Lecturer: A circular void in a thin oxide on a wide Si(111) terrace grows in vacuum at constant temperature. Here are five readings of its radius R, made up for this exercise and rounded like data.

Reading | time t (s) | radius R (nm)
1 | 0 | 20.3
2 | 400 | 54.0
3 | 800 | 142
4 | 1200 | 320
5 | 1600 | 555

Each radius has an independent relative standard error σ = 2%, and the times are taken as free of error. The oxide thickness is d = 0.5 nm. I assume N_ox = 2.0 × 10²² SiO₂ units per cm³, so the film holds M = N_ox·d = 10 units per nm². Find what the readings determine about the silicon adatoms on the void floor, and how well. The values we infer will be those of a model.

Student: The radii describe the oxide. Why should they say anything about adatoms?

Lecturer: In the model the edge recedes by the reaction Si + SiO₂ → 2 SiO. Each adatom removes one SiO₂ unit, and the SiO leaves for good. The edge is a wall of height d that absorbs every adatom reaching it. The adatom density n per unit area therefore vanishes at the distance r = R from the centre, and the supply of adatoms sets the speed.

Student: But a small void on a wide terrace need not contain a step. What supplies them?

Lecturer: The floor itself. I represent its sparse sources by a uniform generation rate g per unit area, and let the floor recapture each adatom at the rate 1/τ. The equilibrium density is then n₀ = gτ. With the adatom diffusivity D, the exchange length is L = √(Dτ). I take the floor to stay flat, with g, τ and D constant as it gives up silicon. I also take the adatom field to be stationary at each radius, under a condition we shall derive. Then

D(∂²n/∂r² + (1/r) ∂n/∂r) + (n₀ − n)/τ = 0.   (1)

The deficit n₀ − n obeys the modified Bessel equation of order zero. In terms of the modified Bessel functions I₀ and I₁, the solution that is finite at the centre and vanishes at the edge is

n(r) = n₀[1 − I₀(r/L)/I₀(R/L)].   (2)

Since the derivative of I₀ is I₁, the flux into unit length of edge is J = −D ∂n/∂r = (Dn₀/L) I₁(x)/I₀(x), where x = R/L. Advancing that length by δR takes M δR adatoms, so

dR/dt = v I₁(x)/I₀(x), with v = Dn₀/(L N_ox d).   (3)

Student: Then I take the slope between the last two readings, 0.588 nm/s, and call it v.

Lecturer: That needs R ≫ L, where I₁/I₀ tends to 1 and growth is linear, and you don't know L yet. For R ≪ L the ratio is x/2 to leading order, and growth is exponential:

R ∝ exp(t/2T), with the time constant T = L/v = M/g.   (4)

Student: Now D has dropped out. How can growth fed by diffusion not depend on the diffusivity?

Lecturer: By (2), the largest density in a small void is n₀x²/4 to leading order. Recapture is thus of order x² relative to generation, and the edge collects the floor's whole output gπR² as x tends to zero. Equate that to 2πRM dR/dt and you recover (4).

Student: Our readings could lie between the two limits, where neither formula helps.

Lecturer: So we integrate (3) as it stands. Define F(x) = ln[x I₁(x)]. The derivative of xI₁ is xI₀, so dF/dx = I₀/I₁. Equation (3) says dx/dt = I₁/(T I₀). Hence dF/dt = 1/T, and

F(R/L) = C + t/T,   (5)

where C is a constant. There are three unknowns: L, T and C. Take three readings a, b and c, in that order and separated by equal times Δ, and write F_a for F(R_a/L), and so on. The second difference of (5) removes both C and T, and the difference between c and a then gives T:

S(L) = F_a − 2F_b + F_c = 0, and T = 2Δ/(F_c − F_a).   (6)

Student: Why should that equation for L have a root at all?

Lecturer: Look at its ends. For large x, F/x tends to 1, so as L → 0 the function S behaves as (R_a − 2R_b + R_c)/L. For small x, F approaches ln(x²/2), so as L → ∞ it tends to 2 ln(R_a R_c/R_b²). It passes from positive to negative if

√(R_a R_c) < R_b < (R_a + R_c)/2.   (7)

For readings 1, 3 and 5 the geometric mean is 106 nm and the arithmetic mean is 288 nm. The middle radius, 142 nm, lies between them.

Student: That gives at least one root. There could be three, each with its own physics.

Lecturer: Let a prime mean the derivative with respect to ln x, and define

q = F′ = x I₀/I₁, and Q = q_a − 2q_b + q_c.   (8)

Then dS/d(ln L) = −Q. At a root the three values of F are equally spaced, so Q is positive there if q is a strictly convex function of F. Its slope is p = dq/dF = q′/q. Using dI₁/dx = I₀ − I₁/x, we find

p = 2 + x²/q − q, and p′ = 2q(1 − p) − (2 − p)².

For small x, q ≈ 2 + x²/4 and p ≈ x²/4, so p and p′ both start positive. Suppose p′ had a first zero. There p would be positive, and different from 2, since p = 2 gives p′ = −2q. Differentiating once more would give p″ = 2pq(1 − p) = p(2 − p)² > 0 at that point. But p′ cannot come down to zero with a positive slope. So p′ stays positive, q is convex, and S crosses zero downward at every root. A continuous function cannot do that twice without an upward crossing between, so the root is unique.

Student: And where does it lie?

Lecturer: Solving (6) for readings 1, 3 and 5 gives L = 151 nm and T = 200 s. From these,

v = L/T = 0.753 nm/s,
g = M/T = 0.050 nm⁻² s⁻¹,
Dn₀ = ML²/T = 1100 s⁻¹.

The readings run from x = 0.135 to x = 3.68. Even at the last one the edge moves at just 85% of v, which is why your slope came out below v.

Student: Three unknowns fitted to three readings have to agree with them. That tests nothing.

Lecturer: Readings 2 and 4 were kept out for that purpose. Equation (5) predicts 54.8 nm and 316 nm, against the listed 54.0 nm and 320 nm. The differences are 1.4% and 1.2%, both smaller than the standard error of one reading.

Student: Then with radii good to 2%, I would quote L to 2% too.

Lecturer: Carry the errors through first. Let εᵢ = δRᵢ/Rᵢ be the relative error of reading i, and put λ = δL/L and θ = δT/T. The change of ln xᵢ is εᵢ − λ, so to first order (5) becomes

qᵢ(εᵢ − λ) = δC − (tᵢ/T)θ.

The same two differences as before give

λ = (q_a ε_a − 2q_b ε_b + q_c ε_c)/Q,   (9)

θ = (T/2Δ)[(q_c − q_a)λ + q_a ε_a − q_c ε_c].   (10)

At fixed M, the relative error of v is λ − θ and that of Dn₀ is 2λ − θ. Each of these four errors is a sum of the εᵢ with known coefficients. Because the readings are independent, its standard error is σ times the square root of the sum of the squared coefficients. Here q₁ = 2.00, q₃ = 2.21, q₅ = 4.33 and Q = 1.91, which yields this table.

Quantity | coefficient of ε₁ | of ε₃ | of ε₅ | relative standard error
L | 1.05 | -2.32 | 2.27 | 6.8%
T | 0.56 | -0.68 | 0.12 | 1.8%
v | 0.49 | -1.65 | 2.15 | 5.5%
Dn₀ | 1.54 | -3.97 | 4.42 | 12.3%

The relative error of L is more than three times that of a radius. The results are L = 151 ± 10 nm and T = 200 ± 4 s.

Student: The table looks wrong. You get v by dividing L by T, yet its relative error is smaller than that of L.

Lecturer: The errors of L and T come from the same readings, and each reading pushes both in the same direction. Their correlation coefficient, the scalar product of the two rows of coefficients divided by the product of their lengths, is 0.80. They partly cancel in the ratio L/T.

Student: Suppose instead that the length scale is miscalibrated. Those errors are not independent.

Lecturer: Then put all εᵢ equal to one ε. Equation (9) gives λ = ε, and (10) gives θ = 0. So L and v shift by the fraction ε, Dn₀ shifts by 2ε, and T is unaffected. An error in M acts differently. Since M does not appear in (6), it leaves L, T and v alone and adds δM/M to the relative errors of g and Dn₀. With an assumed independent standard error of 10% in M, adding variances gives 10% for g and 16% for Dn₀.

Student: I would rather stop while the void is small and far from the terrace steps. Readings 1, 2 and 3 are equally spaced too, so they should do the same job.

Lecturer: Put q ≈ 2 + x²/4 into (9). The constant cancels in Q, leaving Q ≈ (R_a² − 2R_b² + R_c²)/(4L²), while the coefficients in the numerator tend to 2, −4 and 2. For R_c ≪ L the relative standard error of L is therefore

σ_L/L ≈ 8√6 σ L²/(R_a² − 2R_b² + R_c²).   (11)

At fixed ratios between the radii, halving them all quadruples the error. For your three times, the full expression (9) evaluated on the fitted curve gives 66%, against 6.8% before.

You can see the loss directly in the data. A pure exponential, the limit L → ∞ at fixed T, makes ln[R₂/√(R₁R₃)] zero. Your readings give 0.0058, with a standard error σ√(3/2) = 0.024. They are compatible with an infinite exchange length.

Student: So a small void tells me nothing?

Lecturer: It tells you T, and with M the generation rate. Equation (4) applied to readings 1 and 2 gives T ≈ (t₂ − t₁)/[2 ln(R₂/R₁)] = 204 s. Its relative standard error is √2 σ/ln(R₂/R₁) = 2.9%, and within that error it agrees with the full solution. The information on L lies in the departure from exponential growth.

How large must the void grow before that departure shows? The plot sets the five readings against the full solution (5), with L = 151 nm and T = 200 s, and against the exponential (4) drawn from reading 1 with the same T, a straight line on the logarithmic axis. The two stay close while R is below L, where the first three readings lie, but by reading 5 the exponential is 2.0 times the listed radius.

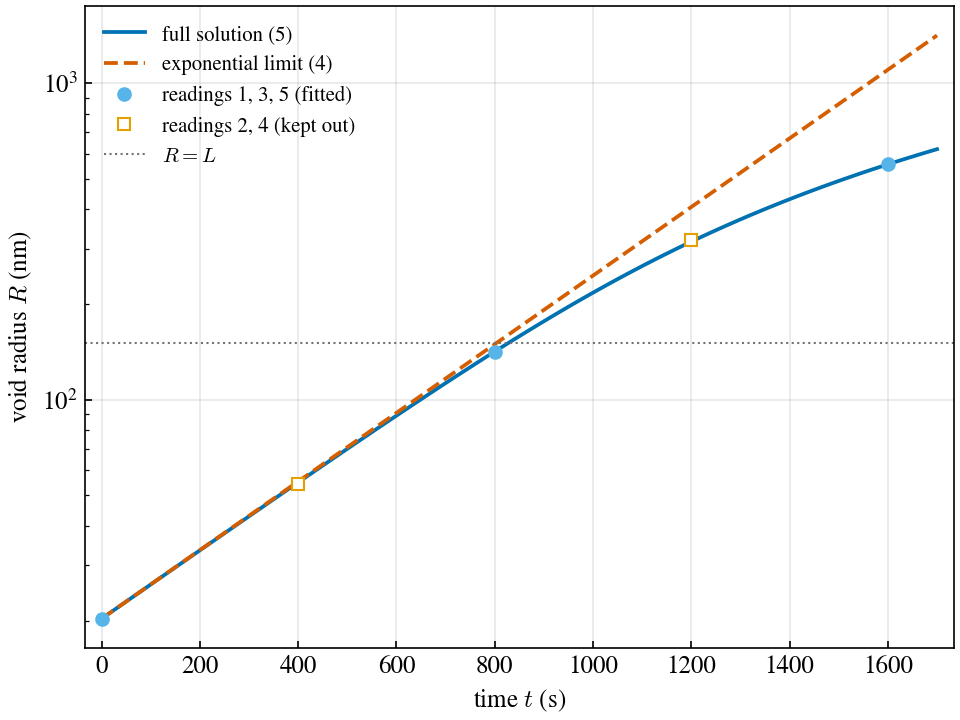

Student: I still want D itself, and you keep giving me Dn₀. Would more readings separate the two?

Lecturer: They would not. Multiply n₀ and τ by any positive factor and divide D by the same factor. Then g, L and Dn₀ are unchanged, and so is every radius predicted by (3). You need one of n₀, τ and D from elsewhere. With an assumed n₀ = 1.0 × 10¹² cm⁻², the model has D = 1.1 × 10⁻⁹ cm²/s and τ = n₀/g = 0.20 s.

Student: And you still owe me the condition for a stationary field behind a moving edge.

Lecturer: At fixed radius, a disturbance of n diffuses, vanishes at the edge and is recaptured at the rate 1/τ, so it decays at least as fast as exp(−t/τ). The edge changes the geometry on two time scales. One is R/(dR/dt) = qT, which exceeds 2T because q rises from 2. The other is L/(dR/dt) = T I₀/I₁, which exceeds T because I₀ > I₁. It is therefore sufficient that τ ≪ T. From τ = n₀/g and T = M/g,

τ/T = n₀/M.   (12)

The field is stationary when the equilibrium floor carries far fewer adatoms per unit area than the film has SiO₂ units. For the assumed n₀ the ratio is 0.0010. The radii do not fix n₀, so n₀ ≪ M remains a premise of the values inferred for L, T and Dn₀.